A silane molecule, SiH₄, has no electric dipole at rest, but rotation distorts it and gives it a small one, proportional to a constant $\Theta$ and to the square of the angular momentum. This dipole produces weak absorption lines $J\to J+1$. Their strength $S$, summed over all states of the two levels, is a product of six factors containing $J$. For large $J$ one would like a single power instead. The figure divides two such simple formulas by the exact strength, so a perfect formula would follow the dashed line. Only whole numbers $J$ are physical; the curves guide the eye between them.

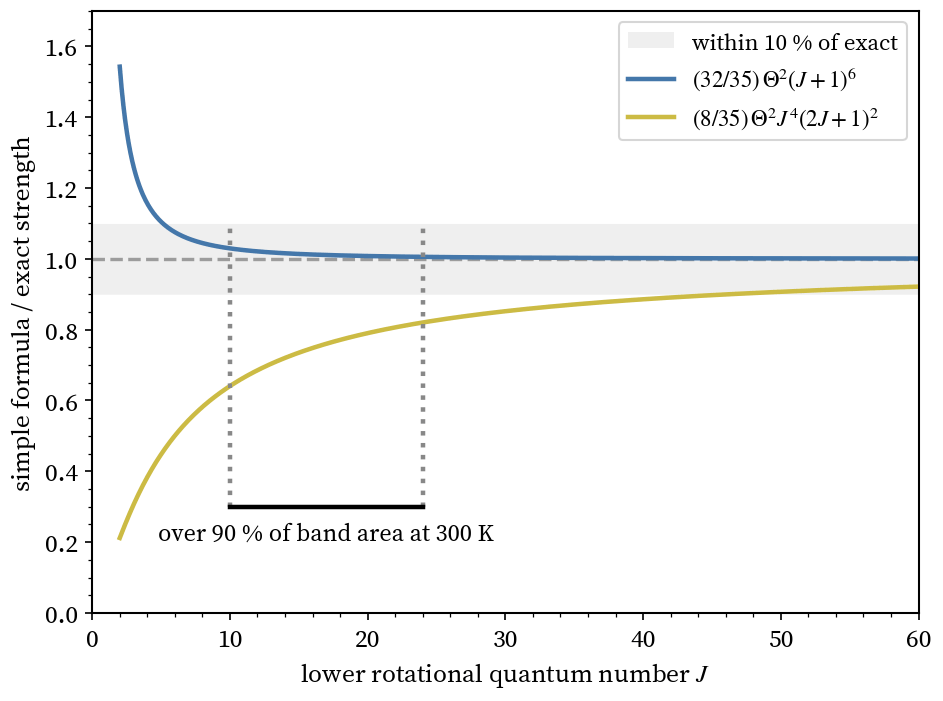

Both curves approach 1, but compare where they enter the grey band. The blue one is inside it from $J=6$ onwards. Find the corresponding $J$ for the yellow one, then look at the black bar, which marks the lines that carry over 90 % of the band area in a rigid-rotor model of silane at 300 K. One formula is good along the whole bar; the other becomes good only for lines that hardly matter at this temperature.

The difference lies in the choice of variable. The yellow formula takes the classical strength for the lower level's $J$ and multiplies it by the number of states, $(2J+1)^2$. But a transition belongs to two levels. Their angular momenta are close to $J+\tfrac12$ and $J+\tfrac32$, in units of $\hbar$, with the mean $M=J+1$. Written in $M$, the exact strength is

$$S=\tfrac{32}{35}\,\Theta^2\left(M^2-\tfrac14\right)\left(M^2-1\right)\left(M^2-\tfrac94\right).$$

Only even powers of $M$ occur. Keeping the highest one gives the blue formula, and its first relative error is the sum of the three subtracted numbers over $M^2$:

$$\text{blue: } +\frac{3.5}{M^2},\qquad \text{yellow: } -\frac{5}{M}.$$

The yellow error follows in the same way from $J^4(2J+1)^2=4(M-1)^4(M-\tfrac12)^2$. At the right end of the bar, $M=25$, the estimates are $+0.6$ % and $-20$ %. The yellow curve there reads about 0.82, close to its estimate. Doubling $M$ halves the yellow error but quarters the blue one.

So use $\tfrac{32}{35}\Theta^2(J+1)^6$ for $J\ge 6$ if 10 % is enough, and for $J\ge 10$ if you need about 3 %. Since $\Theta$ cancels in the ratio, these limits hold for the same kind of line in any tetrahedral molecule. The bar does not carry over: in colder gas it moves left, towards the steep part of the blue curve, and there the full product is needed.